\section*{Relaxed-ion elastic tensor and its bound}

\subsection*{Statement}

Let $E(u,\eta)$ be the static energy per primitive cell of a crystal, with the electrons in their ground state. The vector $\eta$ is the symmetric homogeneous strain in Voigt notation, $\eta_1=\eta_{xx}$ and so on, with $\eta_4=2\eta_{yz}$, $\eta_5=2\eta_{xz}$, $\eta_6=2\eta_{xy}$. The vector $u$ holds the zone-centre displacements $u_m$, where $m$ labels an atom and a Cartesian direction. An atom at $R^0$ moves to $(1+\eta)(R^0+u)$, so $u=0$ means fixed fractional coordinates. The reference state has no forces and no stress. All derivatives are taken there, at zero macroscopic electric field. Define
\begin{equation}
K_{mn}=\frac{\partial^2E}{\partial u_m\partial u_n},\qquad
\Lambda_{mj}=-\frac{\partial^2E}{\partial u_m\partial\eta_j},\qquad
\bar C_{jk}=\frac1\Omega\frac{\partial^2E}{\partial\eta_j\partial\eta_k},
\label{eq:def}
\end{equation}
with $\Omega$ the reference cell volume. The relaxed-ion tensor $C$ is $1/\Omega$ times the strain Hessian of $\min_uE(u,\eta)$. Let $K$ be positive definite on the optical subspace, the orthogonal complement of the uniform translations. Then
\begin{equation}
C=\bar C-\frac1\Omega\,\Lambda^{T}K^{+}\Lambda ,\qquad \bar C-C\succeq0 ,
\label{eq:main}
\end{equation}
where $K^{+}$ is the pseudo-inverse and $\succeq0$ means positive semidefinite. Two consequences are proved below.

\textbf{Mode selection.} In a centrosymmetric crystal, the modes that contribute to $\bar C-C$ are inversion-even and Raman-active by symmetry.

\textbf{Softening.} Let $\kappa$ be an eigenvalue of $K$ with unit optical eigenvector $e$, let $\lambda=\Lambda^Te\neq0$, and let $C_h$ be the tensor relaxed in all optical directions except $e$. If $C_h$ is positive definite, $C$ is positive definite precisely when
\begin{equation}
\kappa>\kappa_c=\frac1\Omega\,\lambda^{T}C_h^{-1}\lambda .
\label{eq:kc}
\end{equation}
If $\kappa$ is lowered with $\lambda$ and $C_h$ fixed, elastic stability is lost at $\kappa_c>0$, before $\kappa$ reaches zero.

\subsection*{Preliminary: translations}

A uniform $u=t$ shifts the strained crystal rigidly and leaves $E$ unchanged at every $\eta$. Hence $Kt=0$ and $\Lambda^Tt=0$. With $P$ the projector on the optical subspace,
\begin{equation}
KK^{+}=K^{+}K=P,\qquad P\Lambda=\Lambda .
\label{eq:proj}
\end{equation}
To second order the energy is
\begin{equation}
E=E_0+\tfrac12u^{T}Ku-u^{T}\Lambda\eta+\tfrac{\Omega}{2}\,\eta^{T}\bar C\eta .
\label{eq:E}
\end{equation}

\subsection*{First derivation: minimisation}

Put $w=u-K^{+}\Lambda\eta$. By (\ref{eq:proj}),
\begin{equation}
\tfrac12w^{T}Kw=\tfrac12u^{T}Ku-u^{T}\Lambda\eta+\tfrac12\eta^{T}\Lambda^{T}K^{+}\Lambda\eta .
\end{equation}
Substitution in (\ref{eq:E}) gives
\begin{equation}
E=E_0+\tfrac12w^{T}Kw+\tfrac{\Omega}{2}\,\eta^{T}\Bigl(\bar C-\frac1\Omega\Lambda^{T}K^{+}\Lambda\Bigr)\eta .
\label{eq:square}
\end{equation}
The term in $w$ is non-negative and vanishes at $u=K^{+}\Lambda\eta$, up to a translation. The remaining quadratic form is the relaxed energy, which proves the formula in (\ref{eq:main}).

For the bound, $K^{+}$ is positive definite on the optical subspace, which contains $\Lambda\eta$. Therefore
\begin{equation}
\eta^{T}(\bar C-C)\eta=\frac1\Omega(\Lambda\eta)^{T}K^{+}(\Lambda\eta)\ge0 ,
\end{equation}
with equality if and only if $\Lambda\eta=0$. Equation (\ref{eq:square}) also shows that $E$ has a strict minimum in the optical displacements and strain together if $K$ is positive definite on the optical subspace and $C$ is positive definite.

\subsection*{Second derivation: fluctuations}

Let the columns of $B$ be an orthonormal basis of the optical subspace and write $u=Bq$. Then $K_o=B^{T}KB$ is positive definite and $K^{+}=BK_o^{-1}B^{T}$. For an auxiliary parameter $\beta>0$ with the dimension of an inverse energy, and $q$ measured in a fixed length unit inside the integral's measure, define from the quadratic energy (\ref{eq:E})
\begin{equation}
G_\beta(\eta)=-\frac1\beta\ln\int dq\;e^{-\beta E(Bq,\eta)} .
\end{equation}
Let $\langle\cdot\rangle$ be the average with weight $e^{-\beta E}$. Two differentiations give
\begin{equation}
\frac{\partial^2G_\beta}{\partial\eta_j\partial\eta_k}
=\Bigl\langle\frac{\partial^2E}{\partial\eta_j\partial\eta_k}\Bigr\rangle
-\beta\,\mathrm{Cov}\Bigl(\frac{\partial E}{\partial\eta_j},\frac{\partial E}{\partial\eta_k}\Bigr).
\label{eq:fluct}
\end{equation}
The first term is $\Omega\bar C_{jk}$. In the second, $\partial E/\partial\eta_j=\Omega(\bar C\eta)_j-(\Lambda^{T}Bq)_j$, and its first part does not fluctuate.

The covariance of $q$ follows by integration by parts, where the boundary terms vanish because $K_o$ is positive definite:
\begin{equation}
\Bigl\langle\frac{\partial E}{\partial q_a}\Bigr\rangle=0,\qquad
\Bigl\langle\frac{\partial E}{\partial q_a}\,q_b\Bigr\rangle=\frac{\delta_{ab}}{\beta}.
\end{equation}
As $\partial E/\partial q$ is linear in $q$ with zero mean, it equals $K_o(q-\langle q\rangle)$. Thus $\mathrm{Cov}(q,q)=K_o^{-1}/\beta$, and (\ref{eq:fluct}) becomes
\begin{equation}
\frac{\partial^2G_\beta}{\partial\eta\,\partial\eta}
=\Omega\bar C-\Lambda^{T}BK_o^{-1}B^{T}\Lambda
=\Omega\bar C-\Lambda^{T}K^{+}\Lambda .
\label{eq:G2}
\end{equation}
This holds for every $\eta$ and $\beta$. At $\eta=0$ the weight is even in $q$, so the gradient of $G_\beta$ vanishes. Hence $G_\beta(\eta)-G_\beta(0)$ is the quadratic form with Hessian (\ref{eq:G2}), whatever $\beta$ is. By Laplace's theorem its limit for $\beta\to\infty$ is $\min_uE(u,\eta)-\min_uE(u,0)$. The relaxed energy therefore has the Hessian (\ref{eq:G2}), which is the formula in (\ref{eq:main}).

The bound is now a statement about variance: for any strain $\eta'$, $\Omega\,\eta'^{T}(\bar C-C)\eta'$ is $\beta$ times the variance of $\eta'^{T}\partial E/\partial\eta$, so it cannot be negative.

\subsection*{What each route assumes}

Both routes assume a force-free and stress-free reference, homogeneous strain, zone-centre displacements and zero macroscopic field.

The minimisation route is local. If $E$ is three times continuously differentiable, the implicit function theorem gives $u=K^{+}\Lambda\eta+O(\eta^2)$, and the cubic terms of $E$ change the relaxed energy at order $\eta^3$, which leaves $C$ unchanged. The algebra of (\ref{eq:square}) uses $KK^{+}\Lambda=\Lambda$, which holds if translations exhaust the null space of $K$. Positivity of $K$ enters when the stationary point is to be a minimum, and in the bound.

The fluctuation route assumes the quadratic energy for all $q$, and it needs positivity of $K_o$ from the start, for the integral to converge. The parameter $\beta$ cancels and carries no physical temperature.

\subsection*{Proof of mode selection}

Let $M$ be the diagonal mass matrix and $v_s$ the normal modes, with $Kv_s=\omega_s^2Mv_s$ and $v_r^{T}Mv_s=\delta_{rs}$. Completeness reads $\sum_sMv_sv_s^{T}=1$, and acoustic modes satisfy $v_s^{T}\Lambda=0$. The matrix $X=\sum_s^{\rm opt}v_sv_s^{T}\Lambda/\omega_s^2$ then obeys $KX=\Lambda$, so $X$ and $K^{+}\Lambda$ differ by translations, which $\Lambda^{T}$ annihilates. Hence
\begin{equation}
\bar C-C=\frac1\Omega\sum_s^{\rm opt}\frac{\lambda_s\lambda_s^{T}}{\omega_s^2},\qquad \lambda_s=\Lambda^{T}v_s .
\end{equation}
Invariance of $E$ under the point group allows $\lambda_s\neq0$ only if the representation of mode $s$ occurs in the symmetric second-rank tensor. The same condition allows a nonzero first-order, nonresonant Raman tensor, the derivative of the symmetric polarizability. Under inversion strain is even, so an odd mode has $\lambda_s=-\lambda_s=0$.

\subsection*{Proof of the softening condition}

Separating $e$ from the other eigenvectors of $K$ gives $C=C_h-\lambda\lambda^{T}/(\Omega\kappa)$. The vector $C_h^{-1/2}\lambda$ has squared length $\Omega\kappa_c$. With $n$ the unit vector along it,
\begin{equation}
C_h^{-1/2}\,C\,C_h^{-1/2}=1-\frac{\kappa_c}{\kappa}\,nn^{T}.
\end{equation}
Its eigenvalues are $1$ and $1-\kappa_c/\kappa$, which proves (\ref{eq:kc}). At $\kappa=\kappa_c$ the strain without restoring stress is proportional to $C_h^{-1}\lambda$.

\subsection*{A model cell with the dimensions of tetragonal PbTiO$_3$}

The compiled edges $a=3.904$~\AA\ and $c=4.152$~\AA\ (300~K, Wikipedia) give $\Omega=a^2c=63.3$~\AA$^3$. The model assumes a fourfold axis along $c$ with the mirror planes that contain $c$ and one of the other two edges, and keeps three displacements along $c$: Pb, Ti and a rigid O$_3$ cage. Other internal coordinates stay fixed. The assumed eigenvectors of $K$ are
\begin{equation}
e_s=\frac{(1,1,-2)}{\sqrt6},\qquad e_h=\frac{(1,-1,0)}{\sqrt2},
\end{equation}
both orthogonal to the translation $(1,1,1)$. Displacements along $c$ are invariant under these operations. Mirrors reverse the shears $\eta_4,\eta_5,\eta_6$, and the fourfold axis exchanges $\eta_1$ and $\eta_2$, so each coupling has the form $(\lambda_1,\lambda_1,\lambda_3,0,0,0)$. This polar cell has no inversion centre, and its polar soft coordinate couples linearly to strain.

The assumed clamped-ion constants are $\bar C_{11}=300$, $\bar C_{12}=130$, $\bar C_{13}=110$ and $\bar C_{33}=200$~GPa. The assumed couplings $(\lambda_1,\lambda_3)$ are $(3,10)$~eV/\AA\ for $e_s$ and $(2,6)$~eV/\AA\ for $e_h$. The assumed hard force constant is $\kappa_h=15$~eV/\AA$^2$. The soft force constant $\kappa$ takes the three assumed values in the table, with all else fixed; $C_{\min}$ is the smallest eigenvalue of the block of normal strains.

\begin{center}
\begin{tabular}{cccc}
$\kappa$ (eV/\AA$^2$) & $C_{13}$ (GPa) & $C_{33}$ (GPa) & $C_{\min}$ (GPa)\\
\hline
8 & 98.5 & 162 & 102\\
4 & 89.0 & 131 & 83.2\\
2 & 70.0 & 67.3 & 40.5
\end{tabular}
\end{center}

Equation (\ref{eq:kc}) gives $\kappa_c=1.41$~eV/\AA$^2$. There $C_{33}$ is still 14.8~GPa, while the unstable strain has $\eta_1=\eta_2$ and $\eta_1/\eta_3=-0.137$: elongation along $c$ with lateral contraction, or the reverse. These elastic constants and this threshold are results of the model.

$C_{\min}$ passes through zero at $\kappa_c$, whereas $C_{33}$ reaches zero only at a smaller $\kappa$. Both are plotted against the soft force constant $\kappa$, with $\kappa_h=15$~eV/\AA$^2$, the couplings and the clamped-ion constants held fixed. Both curves fall ever more steeply as $\kappa$ is lowered.

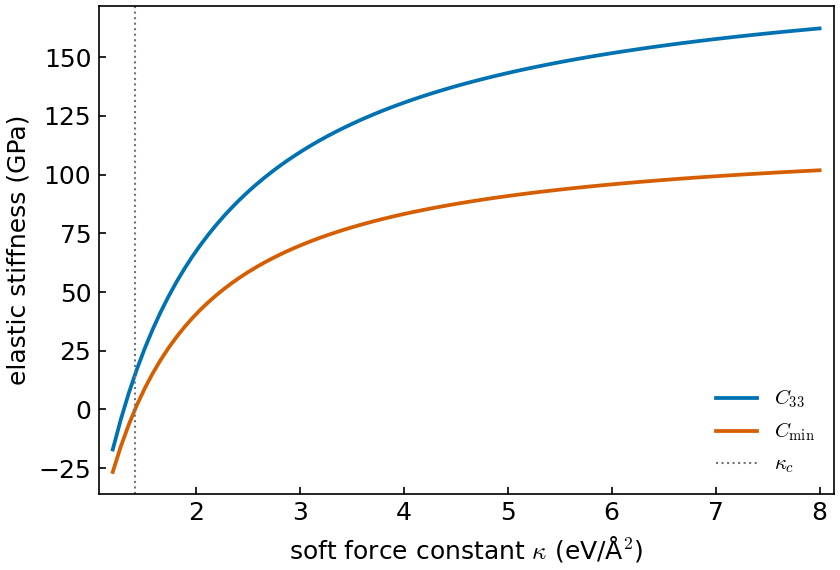

